# The pairing cutoff and the slope of the BCS specific heat at $T_c$

## Statement

**Model.** The superconductor is treated in BCS mean-field theory in zero magnetic field. The density of states $N_0$, per spin and unit volume, is constant. An instantaneous, isotropic attraction $V>0$ acts between states whose energy $\xi$, measured from the Fermi level, satisfies $|\xi|<W$. The parameters $N_0$, $V$ and $W$ do not depend on temperature.

**Notation.** The gap is $\Delta$ and Boltzmann's constant is $k$. The symbol $\Delta C=C_s-C_n$ denotes the difference between the superconducting and normal specific heats per unit volume. For $T\le T_c$ put

$$\tau=1-\frac{T}{T_c},\qquad L=\ln\frac{T_c}{T},\qquad y=\left(\frac{\Delta}{\pi kT}\right)^2,\qquad s=\left.\frac{T_c}{\Delta C}\,\frac{d\,\Delta C}{dT}\right|_{T\to T_c^-}.$$

The constants that occur are

$$a=\frac{7\zeta(3)}{8},\qquad b=\frac{93\zeta(5)}{128},\qquad c=\frac{635\zeta(7)}{1024},\qquad \beta=\frac{b}{a^2},\qquad p=\frac32-\beta .$$

**Result with the assumption of an infinite cutoff.** For $W/kT_c\to\infty$, marked by the subscript 0, the gap and the normalised slope are

$$\Delta_0^2=\frac{\pi^2}{a}(kT_c)^2\,\tau\,[1-p\tau+O(\tau^2)],\qquad s_0=1+2p=4-\frac{93\,\zeta(5)}{49\,\zeta(3)^2}. \tag{1}$$

Here $\pi^2/a$ = 9.38, $p$ = 0.819 and $s_0$ = 2.64. The jump of the specific heat at $T_c$ is $C_0=\pi^2N_0k^2T_c/a$.

**Result without it.** Let $W\gg kT_c$ be finite, and compare at the same $T_c$ and $N_0$. The jump and the slope both increase:

$$\Delta C(T_c)=C_0(1+\eta),\qquad s=s_0+4p\,\eta,\qquad \eta=\frac1a\left(\frac{\pi kT_c}{2W}\right)^2. \tag{2}$$

Terms of order $\eta^2$ and terms carrying the factor $e^{-W/kT_c}$ are omitted in (2).

**Size.** Take a model of aluminium with an assumed $T_c$ = 1.2 K and a cutoff assumed equal to $k\theta_D$, where the Debye temperature $\theta_D$ = 428 K is a compiled value (Wikipedia). In this model the jump rises by the fraction 1.84 × 10⁻⁵, and $s$ rises by 6.04 × 10⁻⁵.

## Proof

### Where the assumption enters

With $E=\sqrt{\xi^2+\Delta^2}$, the mean-field free energy per unit volume, measured from that of the normal state, is

$$F(\Delta^2,T)=\frac{\Delta^2}{V}-4N_0kT\int_0^W\ln\frac{\cosh(E/2kT)}{\cosh(\xi/2kT)}\,d\xi . \tag{3}$$

The gap equation is $\partial F/\partial\Delta^2=0$. At $T_c$ it holds with $\Delta=0$, so that $1/(N_0V)=\int_0^W\tanh(\xi/2kT_c)\,d\xi/\xi$. Eliminating $V$ with this relation gives

$$\frac1{N_0}\frac{\partial F}{\partial\Delta^2}=\int_0^W\left[\frac{\tanh(\xi/2kT_c)}{\xi}-\frac{\tanh(E/2kT)}{E}\right]d\xi=g-R. \tag{4}$$

The bracket falls off as $\Delta^2/2\xi^3$ at large $\xi$, so its integral to infinity converges. In (4), $g$ is the integral from $0$ to $\infty$ and $R$ is the integral from $W$ to $\infty$. At fixed $T_c$, all dependence on the cutoff lies in $R$. The assumption behind (1) is the step $R=0$.

### The expansion with $R=0$

Add and subtract $\tanh(\xi/2kT)/\xi$ in the integrand of $g$. The two terms without $\Delta$ form a Frullani integral equal to $-L$. In the other two, insert

$$\frac{\tanh(E/2kT)}{E}=4kT\sum_{n\ge0}\frac{1}{(2n+1)^2(\pi kT)^2+E^2}$$

and integrate term by term:

$$g=-L+2\sum_{n\ge0}\left[\frac1{2n+1}-\frac1{\sqrt{(2n+1)^2+y}}\right]=-L+ay-by^2+cy^3-\dots \tag{5}$$

The power series converges for $y<1$. Its coefficients follow from the binomial series and $\sum_{n\ge0}(2n+1)^{-j}=(1-2^{-j})\zeta(j)$. The cubic term is kept so that the cutoff correction can be compared with the next order in $\tau$.

Setting $g=0$ and inverting the series gives

$$ay=L+\beta L^2+mL^3+\dots,\qquad m=2\beta^2-\frac{c}{a^3}.$$

With $L=\tau+\tau^2/2+\tau^3/3+\dots$ and $T=T_c(1-\tau)$, this becomes

$$\Delta_0^2=\frac{\pi^2}{a}(kT_c)^2\,(\tau-p\tau^2+r\tau^3+\dots),\qquad r=\frac13-\beta+m. \tag{6}$$

Since $F$ vanishes at $\Delta=0$, equation (4) gives $F_0=N_0(\pi kT)^2\int_0^y g\,dy'$. At the root of $g$, the derivative of this integral with respect to $L$ is $-y$. The equilibrium free energy is therefore

$$F_0=-\frac{N_0(\pi kT)^2}{a}\left[\frac{L^2}{2}+\frac{\beta L^3}{3}+\frac{mL^4}{4}+\dots\right],$$

or, in powers of $\tau$,

$$F_0=-C_0T_c\left[\frac{\tau^2}{2}-\frac{p\,\tau^3}{3}+\left(\frac m4-\frac\beta6-\frac1{24}\right)\tau^4+\dots\right].$$

The specific heat follows from $\Delta C=-T\,d^2F/dT^2=-[(1-\tau)/T_c]\,d^2F/d\tau^2$:

$$\frac{\Delta C_0}{C_0}=1-(1+2p)\,\tau+q\,\tau^2+\dots,\qquad q=\frac52-4\beta+3m. \tag{7}$$

Because $T_c\,d/dT=-d/d\tau$, the normalised slope is $s_0=1+2p=4-2\beta$. Together with (6) this proves (1).

### The first correction

For $T\le T_c$ and $\xi\ge W$, each hyperbolic tangent in (4) lies below 1 by less than $2e^{-\xi/kT_c}$. Replacing both by 1 therefore changes $R$ by less than $2(kT_c/W)\,e^{-W/kT_c}$. The remaining integral is

$$R=\int_W^\infty\left(\frac1\xi-\frac1E\right)d\xi=\ln\frac{W+\sqrt{W^2+\Delta^2}}{2W}=\frac{\Delta^2}{4W^2}+O\!\left(\frac{\Delta^4}{W^4}\right). \tag{8}$$

The leading term equals $\eta\,(T/T_c)^2\,ay$. In the gap equation $g-R=0$ it replaces $a$ by $a\,[1-\eta(T/T_c)^2]$, while $b$ and $c$ are unchanged to first order in $\eta$. Thus $\Delta^2$ shifts by a relative amount of order $\eta$.

Integrating $-N_0R$ over $\Delta^2$ adds $-N_0\Delta^4/8W^2$ to the free energy. The uncorrected free energy is stationary at $\Delta_0^2$, so the shift of the gap contributes at order $\eta^2$. To first order the equilibrium free energy changes by

$$\delta F=-\frac{N_0\Delta_0^4}{8W^2}=-\frac{\eta}{2}\,C_0T_c\left[\tau^2-2p\,\tau^3+(p^2+2r)\,\tau^4+\dots\right],$$

where (6) has been used. Applying $-T\,d^2/dT^2$ gives the change of $\Delta C$:

$$\frac{\delta C}{C_0}=\eta\left[1-(1+6p)\,\tau+q_1\tau^2+\dots\right],\qquad q_1=6p+6p^2+12r. \tag{9}$$

At $\tau=0$ the sum of (7) and (9) is $1+\eta$, which is the jump in (2). The ratio of the linear term to the constant term gives

$$s=\frac{1+2p+(1+6p)\,\eta}{1+\eta}=s_0+4p\,\eta+O(\eta^2).$$

This completes the proof of (2).

## Size of the correction in the aluminium model

The coefficients in (2), (7) and (9) are $4p$ = 3.28, $1+6p$ = 5.91, $q$ = 0.946 and $q_1$ = 9.45. The parameters stated above give $W/kT_c$ = 357 and $\eta$ = 1.84 × 10⁻⁵. The bound on the exponential part of $R$ is 7.1 × 10⁻¹⁵⁸. The slope changes by $4p\eta$ = 6.04 × 10⁻⁵, which is the fraction 2.29 × 10⁻⁵ of $s_0$.

Consider the interval from $T/T_c$ = 0.9 to 1, that is, from 1.08 K to 1.2 K. At its lower end (6) gives $y$ = 0.108, inside the radius of convergence of (5). The table lists three contributions to $\Delta C/C_0$: the linear law, the quadratic term of (7), and the cutoff correction (9) through order $\tau^2$.

| $T/T_c$ | Linear law $1-s_0\tau$ | Quadratic term $q\tau^2$ | Cutoff correction $\delta C/C_0$ |
|---|---|---|---|
| 1 | 1 | 0 | 1.84 × 10⁻⁵ |
| 0.98 | 0.947 | 3.79 × 10⁻⁴ | 1.63 × 10⁻⁵ |
| 0.95 | 0.868 | 0.00237 | 1.34 × 10⁻⁵ |
| 0.9 | 0.736 | 0.00946 | 9.28 × 10⁻⁶ |

The truncation in $\tau$ can be checked without a series. Differentiating (3) along the solution of the gap equation gives

$$\Delta C=\frac{N_0}{kT^2}\int_0^W\left[\left(E^2-\frac T2\frac{d\Delta^2}{dT}\right)\operatorname{sech}^2\frac{E}{2kT}-\xi^2\operatorname{sech}^2\frac{\xi}{2kT}\right]d\xi . \tag{10}$$

At $T/T_c$ = 0.9, numerical solution of the gap equation and evaluation of (10) for an infinite cutoff give $\Delta C_0/C_0$ = 0.7460, against 0.7457 from (7). Repeating the calculation with the finite cutoff raises the value by 9.19 × 10⁻⁶, which differs from the last entry of the table by 0.92 %.

Across the interval the cutoff correction falls from $\eta$ at $T_c$ to about half of that. It equals the quadratic term $q\tau^2$ at $\tau$ = 0.0044, which is 5.2 mK below $T_c$. Closer to $T_c$, the cutoff is the larger of these two corrections to the linear law. Farther from $T_c$ the quadratic term is the larger, and at the lower end of the interval it exceeds the cutoff correction of the model by a factor of 1000.

The quadratic term $q\tau^2$ of (7) is compared with the cutoff correction (9) in the figure, on logarithmic axes, for the aluminium model with $W/kT_c$ = 357. The cutoff correction levels off at $\eta$ = 1.84 × 10⁻⁵ as $T$ approaches $T_c$, while the quadratic term vanishes along a straight line of slope 2. The curves cross at the marked value $\tau$ = 0.0044, to the left of which the cutoff correction is the larger.

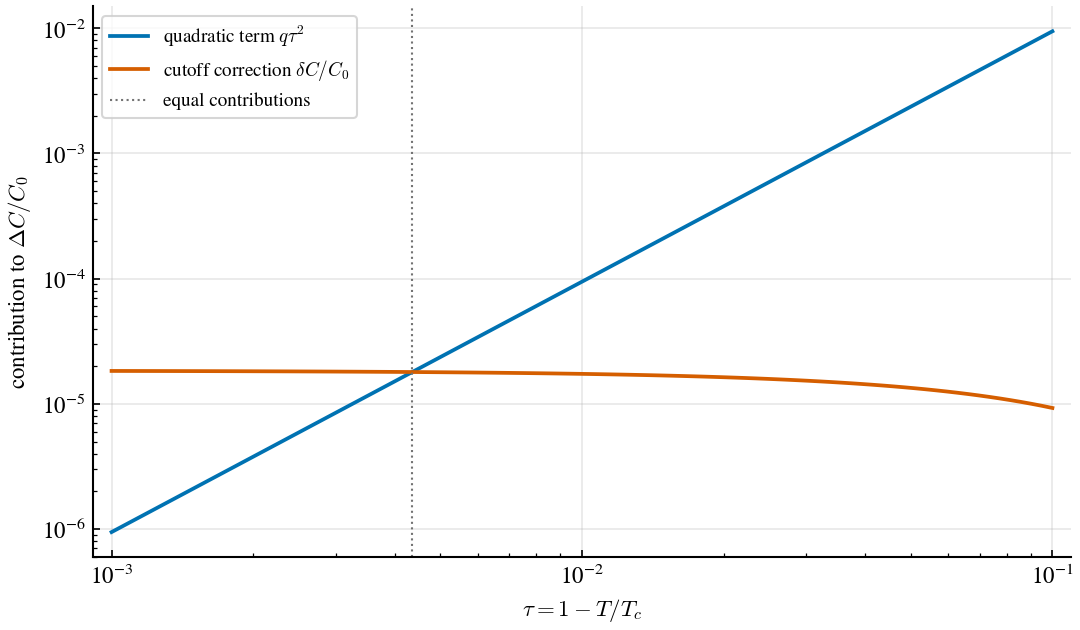

